# Fluence for most efficient ablation by a Gaussian beam

A single laser pulse with a Gaussian fluence profile strikes a fresh, flat surface at normal incidence. Where the local fluence $F$ exceeds a threshold $F_{th}$, it removes material to the depth $\delta\ln(F/F_{th})$. The comments below establish two statements about the crater volume $V$ and the pulse energy $E$:

$$V=\frac{\pi w^2\delta}{4}\ln^2\frac{F_0}{F_{th}},\qquad \max\frac{V}{E}=\frac{2\delta}{e^2F_{th}}\ \text{ at }\ F_0=e^2F_{th}.$$

Conventions: fluence means incident energy per area, and $E$ is the energy that reaches the surface. The profile is $F(r)=F_0e^{-2r^2/w^2}$, so $w$ is the radius at which the fluence has dropped to $F_0/e^2$. The abbreviation $L=\ln(F_0/F_{th})$ is used throughout, with $L>0$. The ratio $\eta=V/E$ is called the efficiency; it is a volume per energy.

## 1. At “depth $\delta\ln(F/F_{th})$”: where the logarithm comes from

**Problem.** A half-space absorbs the fraction $A$ of the incident fluence, with $A$ independent of $F$. The absorbed energy per volume falls with depth $z$ as $e^{-z/\delta}$. All material whose energy density exceeds $u_{th}$ is removed, and no energy moves sideways. Find the depth $d$, the threshold $F_{th}$, and the energy per area that stays beneath the crater floor.

**Solution.** The energy density must integrate over depth to the absorbed fluence $AF$. This fixes its prefactor:

$$u(z)=\frac{AF}{\delta}e^{-z/\delta}.$$

Since $u$ decreases with $z$, the removed layer reaches from the surface to the depth where $u(d)=u_{th}$. Taking the logarithm gives

$$d=\delta\ln\frac{AF}{\delta u_{th}}=\delta\ln\frac{F}{F_{th}},\qquad F_{th}=\frac{\delta u_{th}}{A}.$$

For $F\le F_{th}$ no layer satisfies the criterion, and $d=0$. The absorptance is contained in $F_{th}$, which is why the depth law can be written with incident fluences.

The energy per area below the floor is

$$\int_d^\infty u\,dz=AFe^{-d/\delta}=AF_{th}.$$

It does not depend on $F$. Extra fluence moves the floor downwards, and the same energy per area remains below it.

## 2. At “pulse energy”: the factor between $F_0$ and $E$

**Problem.** Express $E$ through $F_0$ and $w$. Then find the crater radius $r_c$ and the energy that falls outside the crater.

**Solution.** The variable $s=2r^2/w^2$ turns the area element into $2\pi r\,dr=(\pi w^2/2)\,ds$, and the profile becomes $F=F_0e^{-s}$. Hence

$$E=\frac{\pi w^2}{2}F_0\int_0^\infty e^{-s}ds=\frac{\pi w^2F_0}{2}.$$

The peak fluence is therefore $2E/(\pi w^2)$, twice the quotient of $E$ and the area $\pi w^2$. A threshold stated as $E/(\pi w^2)$ has to be doubled before it enters the formulas here.

The crater ends where $F=F_{th}$, which means $s=L$:

$$r_c^2=\frac{w^2}{2}L.$$

The energy outside is the same integral taken from $L$ to infinity:

$$E_{out}=Ee^{-L}=\frac{\pi w^2F_{th}}{2}\equiv E_{th}.$$

This is the pulse energy at which ablation sets in. At fixed $w$, every pulse above threshold thus spends the same energy $E_{th}$ outside its crater.

## 3. At “$\pi w^2\delta/4$”: the origin of the quarter

**Problem.** Integrate the local depth over the crater and account for the factor $1/4$.

**Solution.** In the variable $s$ the local depth is $\delta(L-s)$. Beyond $s=L$ this expression turns negative, while the true depth is zero, so the integral has to stop at $s=L$:

$$V=\frac{\pi w^2}{2}\,\delta\int_0^L(L-s)\,ds=\frac{\pi w^2\delta}{4}L^2.$$

One factor $1/2$ comes from the area element, the other from the triangle under the line $L-s$.

The geometry gives the same answer. With $r$ restored, the depth is $\delta(L-2r^2/w^2)$, so the crater is a paraboloid of central depth $\delta L$. A paraboloid fills half of the cylinder that encloses it:

$$V=\frac12\,\pi r_c^2\,\delta L=\frac12\cdot\frac{\pi w^2L}{2}\cdot\delta L.$$

The square of the logarithm now has a plain reading: one power of $L$ belongs to the crater area and one to its depth.

## 4. At “greatest”: what is varied, and what is held fixed

**Problem.** Maximise $\eta=V/E$. Decide whether the optimum depends on keeping $w$ or $E$ fixed, and compare it with the behaviour of $V$ itself.

**Solution.** Division of the results of comments 3 and 2 cancels $w$:

$$\eta=\frac{\delta L^2}{2F_0}=\frac{\delta}{2F_{th}}L^2e^{-L}.$$

Its derivative is

$$\frac{d\eta}{dL}=\frac{\delta}{2F_{th}}L(2-L)e^{-L}.$$

It is positive for $0<L<2$ and negative for $L>2$. The point $L=2$ is thus the global maximum over all fluences above threshold:

$$F_0=e^2F_{th},\qquad \eta_{max}=\frac{2\delta}{e^2F_{th}}.$$

Numerically, $e^2$ is 7.39.

Because $\eta$ depends on the beam through $F_0$ alone, both ways of tuning lead to the same peak fluence, but they answer different questions.

- **Fixed $E$, variable $w$.** Here $V=E\eta$, so the most efficient crater is also the largest one. The best radius follows from $F_0=2E/(\pi w^2)$:
$$w_{opt}=\sqrt{\frac{2E}{\pi e^2F_{th}}}.$$
Ablation ceases at $F_0=F_{th}$, that is at $w=e\,w_{opt}$.
- **Fixed $w$, variable $E$.** Here $V=(\pi w^2\delta/4)\ln^2(E/E_{th})$ grows with every increase of $E$ above threshold. The volume has no maximum; the volume per energy has one, at $E=e^2E_{th}$.

At the optimum the crater has a simple shape. Inserting $L=2$ gives $r_c=w$, central depth $2\delta$ and $V=\pi w^2\delta$. The crater edge then lies on the $1/e^2$ radius of the beam.

## 5. At “$e^2$”: why not $e$

**Problem.** A beam of uniform fluence $F$ removes the volume $\varepsilon(F)=\delta\ln(F/F_{th})/F$ per energy. Show that this is greatest at $F=eF_{th}$, and explain why the peak of a Gaussian beam has to lie higher by another factor $e$.

**Solution.** The derivative

$$\varepsilon'(F)=\frac{\delta}{F^2}\left(1-\ln\frac{F}{F_{th}}\right)$$

changes sign from plus to minus at $F=eF_{th}$, where $\varepsilon=\delta/(eF_{th})$.

For the Gaussian beam, ask how the pulse energy is distributed over fluences. From $F=F_0e^{-s}$ it follows that $|ds|=dF/F$. The area with fluence between $F$ and $F+dF$ is therefore $(\pi w^2/2)\,dF/F$, and the energy falling on it is

$$dE=\frac{\pi w^2}{2}\,dF=E\,\frac{dF}{F_0}.$$

The energy is spread evenly over all fluences from zero to $F_0$. The efficiency of the Gaussian beam is thus a running mean of the local one, with $\varepsilon=0$ below threshold:

$$\eta(F_0)=\frac1{F_0}\int_{F_{th}}^{F_0}\varepsilon(F)\,dF=\frac{\delta L^2}{2F_0}.$$

Differentiating the running mean gives

$$\frac{d\eta}{dF_0}=\frac{\varepsilon(F_0)-\eta(F_0)}{F_0}.$$

The mean rises as long as the newest contribution exceeds it. At $F_0=eF_{th}$ the beam centre works at the best local fluence, with $\varepsilon=\delta/(eF_{th})$, while the mean is half as large. Raising $F_0$ still pays. The rise ends when the two are equal:

$$\frac{\delta L}{F_0}=\frac{\delta L^2}{2F_0}\quad\Rightarrow\quad L=2.$$

The two efficiency curves therefore cross at the maximum of the Gaussian one. The ratio of the two maxima is

$$\frac{2\delta/(e^2F_{th})}{\delta/(eF_{th})}=\frac2e,$$

or 0.736. This is the price of the Gaussian profile when each beam runs at its own best fluence.

Where does the running mean $\eta$ catch up with the local efficiency $\varepsilon$? The plot shows both in units of $\delta/F_{th}$, with $\varepsilon$ against the uniform fluence $F$ and $\eta$ against the peak fluence $F_0$, each divided by $F_{th}$. Beyond $eF_{th}$ the local efficiency already falls, while the mean keeps rising until the curves cross at its maximum, at $e^2F_{th}$.

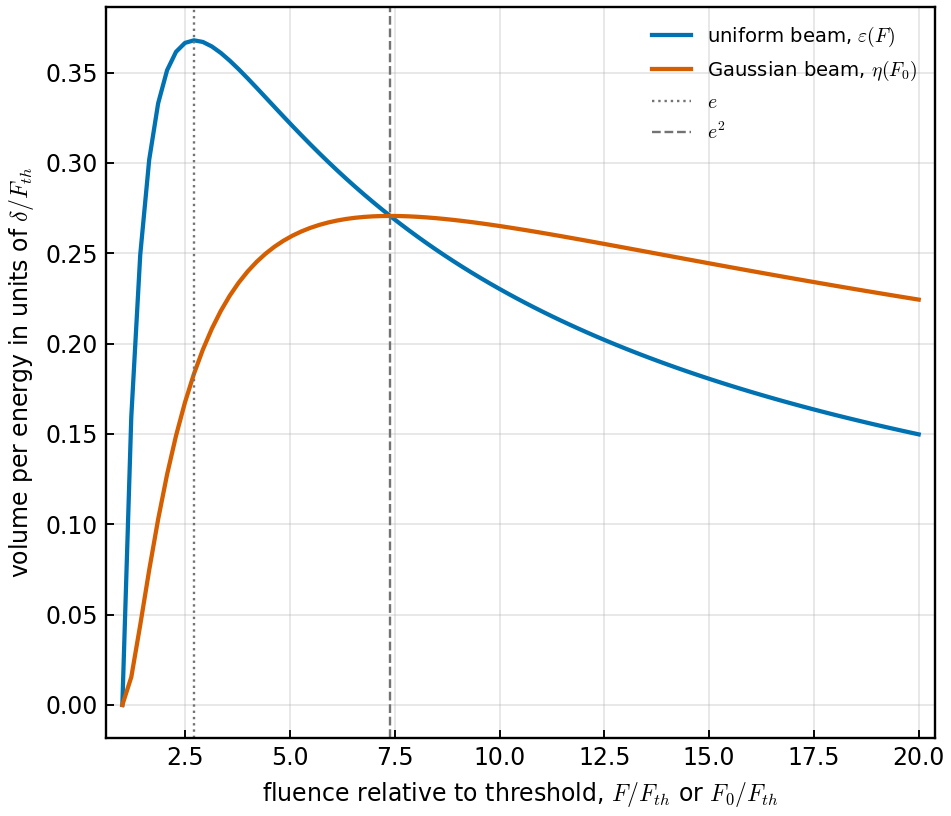

## 6. At “efficient”: where the absorbed energy goes

**Problem.** Under the premises of comment 1, divide the absorbed energy $AE$ into four parts: outside the crater radius, beneath the crater floor, the threshold energy $u_{th}V$ of the removed material, and its excess above threshold. Does the optimum also minimise the heat left behind per removed volume?

**Solution.** Comment 2 gives the share outside as $e^{-L}$. Beneath the floor lies $AF_{th}$ per area, over the area $\pi r_c^2=\pi w^2L/2$, so the second share is

$$\frac{AF_{th}\,\pi w^2L/2}{A\,\pi w^2F_0/2}=Le^{-L}.$$

With $u_{th}=AF_{th}/\delta$, the third share is

$$\frac{u_{th}V}{AE}=\frac{L^2}{2}e^{-L}.$$

The excess is the remainder, $1-e^{-L}(1+L+L^2/2)$. It is positive because the bracket contains the first three terms of the series of $e^L$.

| $L$ | outside | beneath | threshold energy | excess |
|---|---|---|---|---|
| 1 | 0.368 | 0.368 | 0.184 | 0.0803 |
| 2 | 0.135 | 0.271 | 0.271 | 0.323 |
| 4 | 0.0183 | 0.0733 | 0.147 | 0.762 |

The efficiency is proportional to the third share:

$$\eta=\frac{A}{u_{th}}\,\frac{L^2}{2}e^{-L},\qquad \eta_{max}=\frac{2A}{e^2u_{th}}.$$

In this form $\delta$ has vanished. If $A$ and $u_{th}$ are kept, a larger penetration depth raises $F_{th}$ in proportion and leaves the best efficiency unchanged.

The heat left behind is the sum of the first two parts, $Q=AE(1+L)e^{-L}$. Per removed volume it amounts to

$$\frac QV=2u_{th}\frac{1+L}{L^2},\qquad \frac{d}{dL}\frac QV=-2u_{th}\frac{L+2}{L^3}<0.$$

This ratio keeps falling beyond $L=2$, where it equals $3u_{th}/2$. The fluence $e^2F_{th}$ therefore gives the greatest volume per energy, but not the least residual heat per volume.

## 7. At “$F_0=e^2F_{th}$” in use: aluminium at 800 nm and 150 fs

**Problem.** Pulses of wavelength 800 nm, duration 150 fs and energy 2 × 10⁻⁶ J are to ablate an aluminium pad. The pad is treated as a model metal half-space with assumed $F_{th}=$ 0.2 J/cm², assumed $\delta=$ 30 nm and assumed absorptance $A=$ 0.15. The beam is an ideal Gaussian beam in vacuum with a waist radius $w_0=$ 5 µm. Find the best peak fluence, the beam radius and the crater. How far from the waist should the surface stand, and how accurately must it be placed?

**Solution.** All results below belong to this model; they are not measured properties of aluminium. The best peak fluence is

$F_0=e^2F_{th}=$ 1.48 J/cm².

At the given energy this requires $w_{opt}=$ 9.28 µm. The crater then has the same radius, a central depth of $2\delta=$ 60 nm and a volume $\pi w_{opt}^2\delta=$ 8.12 µm³. The efficiency is $\eta_{max}=$ 4.06 × 10⁶ µm³/J.

**Comparison at the same pulse energy.** The second row is the optimum. The first places the surface at the waist, and the third uses a beam radius of 20 µm. The last column is the share $(1+L)e^{-L}$ of the absorbed energy that stays in the pad.

| $w$ (µm) | $F_0$ (J/cm²) | $L$ | $V$ (µm³) | share left |
|---|---|---|---|---|
| 5 | 5.09 | 3.24 | 6.17 | 0.166 |
| 9.28 | 1.48 | 2 | 8.12 | 0.406 |
| 20 | 0.318 | 0.465 | 2.04 | 0.920 |

Both the tighter and the wider beam remove less material with the same energy. At the optimum, the heat left in the pad is $3AE/e^2=$ 1.22 × 10⁻⁷ J per pulse.

**Position of the surface.** At a distance $z$ from the waist the beam radius is $w_0\sqrt{1+z^2/z_R^2}$, with $z_R=\pi w_0^2/\lambda=$ 98.2 µm. Setting this radius equal to $w_{opt}$ gives

$$z=z_R\sqrt{\frac{w_{opt}^2}{w_0^2}-1},$$

which is 154 µm. The most efficient position is thus out of focus, because $w_0<w_{opt}$ here.

**Tolerance.** Relative to its maximum, the efficiency is

$$\frac{\eta}{\eta_{max}}=\frac{L^2}{4}e^{2-L}.$$

It stays above 0.9 for $L$ between 1.42 and 2.72, the two roots of $L^2e^{2-L}/4=$ 0.9. At fixed energy $F_0\propto1/w^2$, so $w=w_{opt}\,e^{1-L/2}$. The permitted beam radii run from 6.47 to 12.4 µm, and the permitted distances from the waist run from 80.7 to 223 µm.

**Role of the duration.** The pulse duration does not appear in $\eta$ once $F_{th}$, $\delta$ and $A$ are given. It sets the intensity. For a Gaussian time profile with full width $\tau$ at half maximum,

$$F_0=I_0\int_{-\infty}^{\infty}e^{-4\ln2\,t^2/\tau^2}dt=I_0\,\tau\sqrt{\frac{\pi}{4\ln2}}.$$

The best fluence thus corresponds to a peak intensity $I_0=$ 9.26 × 10¹² W/cm² at the beam centre.